## Question

A dry-baked package at 245 °C retains moisture of mass 0.2 kg/m³ per volume of polymer, voids included. The model polymer has an assumed void fraction $f$ = 0.03. The moisture has molecular mass 18 amu, hence molar mass $M_w$ = 18.0 g/mol, and an assumed saturation pressure of 3.5 MPa at 245 °C. Predict the sign and size of the change in vapour pressure when, separately,

- **A** the moisture content $C$ is doubled;
- **B** $C$ is tripled;
- **C** a polymer with twice the void fraction is used;
- **D** the temperature is raised to 260 °C.
- **E** Repeat the heating of D, starting from state B.

For the heating, take the assumed saturation curve
$$p_{sat}(T')=p_{sat}(T)\exp\left[\frac{L}{R}\left(\frac1T-\frac1{T'}\right)\right],$$
with assumed constant $L$ = 35 kJ/mol. The liquid has an assumed density $\rho_l$ = 800 kg/m³.

## Solution

**Pressure law.** Premises: all moisture stays in the voids, $C$ and $T$ are uniform, the vapour is ideal and in equilibrium, and any liquid surface is flat. Saturated vapour has density $\rho_v=M_wp_{sat}/(RT)$. Let $m$ be the liquid mass per polymer volume. Mass balance gives
$$C=m+\rho_v\left(f-\frac{m}{\rho_l}\right)\quad\Rightarrow\quad m=\frac{C-f\rho_v}{1-\rho_v/\rho_l}.$$
For $\rho_v<\rho_l$, liquid therefore requires
$$C>C_c=\frac{fM_wp_{sat}}{RT}.$$
Vapour space remains if $C<f\rho_l$. Under these conditions,
$$p=\min\left[p_{sat}(T),\frac{CRT}{fM_w}\right].$$

Initially $C_c$ = 0.439 kg/m³. The residual moisture lies below this threshold, so the voids contain vapour alone, at 1.60 MPa.

**Reasoning first.**

- **A:** Twice the moisture is still below $C_c$. The pressure rises by a factor of 2.
- **B:** Three times the moisture exceeds $C_c$. The pressure rises, but it stops at $p_{sat}$, so the factor is $C_c/C$ with the initial $C$, not 3.
- **C:** The same vapour fills twice the volume. The pressure halves, while $C_c$ doubles.
- **D:** At fixed $C$ and $f$, dry vapour follows $p\propto T$, with $T$ in kelvin, the Celsius temperature plus 273.15. The threshold obeys
$$\frac{d\ln C_c}{d\ln T}=\frac{L}{RT}-1.$$
Since $L>RT$ throughout the heating, $C_c$ rises and no liquid forms. The pressure rises by the factor $T'/T$.
- **E:** With liquid present, the pressure follows the saturation curve, for which $d\ln p/d\ln T=L/(RT)>1$. The rise is thus steeper than in D, provided liquid survives. The new threshold, 0.536 kg/m³, is below the moisture content of 0.600 kg/m³, so it does.

**Calculation.** Each factor is the final pressure divided by the starting pressure. The start is the dry-baked state for A–D and state B for E.

| Change | Final state | $p$ (MPa) | Factor |
|---|---|---:|---:|
| A: $C$ doubled | vapour | 3.19 | 2 |
| B: $C$ tripled | vapour and liquid | 3.50 | 2.19 |
| C: $f$ doubled | vapour | 0.798 | 0.500 |
| D: heated dry | vapour | 1.64 | 1.029 |
| E: heated from B | vapour and liquid | 4.40 | 1.257 |

The same heating raises the pressure by 2.9 % in the dry-baked model package and by 26 % in the one containing liquid.

The plot below shows the vapour pressure against moisture content at 245 °C and 260 °C for $f$ = 0.03, and at 245 °C for twice that void fraction. Each curve rises in proportion to $C$ up to its threshold $C_c$ and is flat at $p_{sat}$ beyond it; doubling $f$ halves the slope but leaves the plateau unchanged. The curves for the two temperatures nearly coincide at the dry-baked moisture content and are clearly separated at the tripled one.

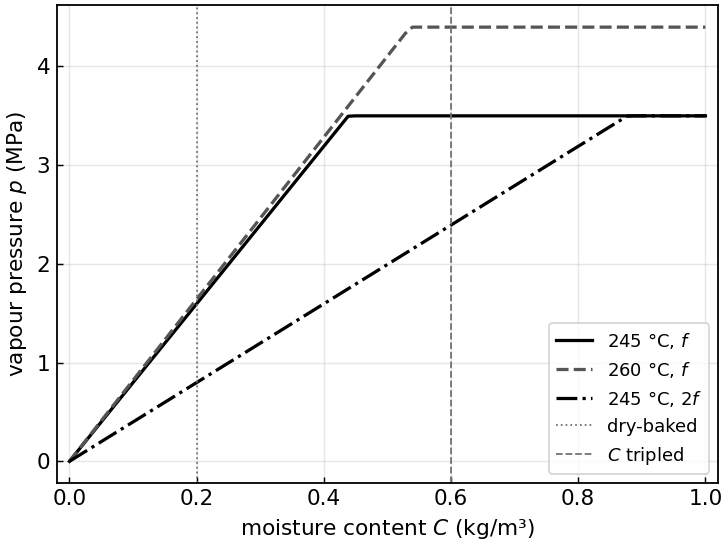

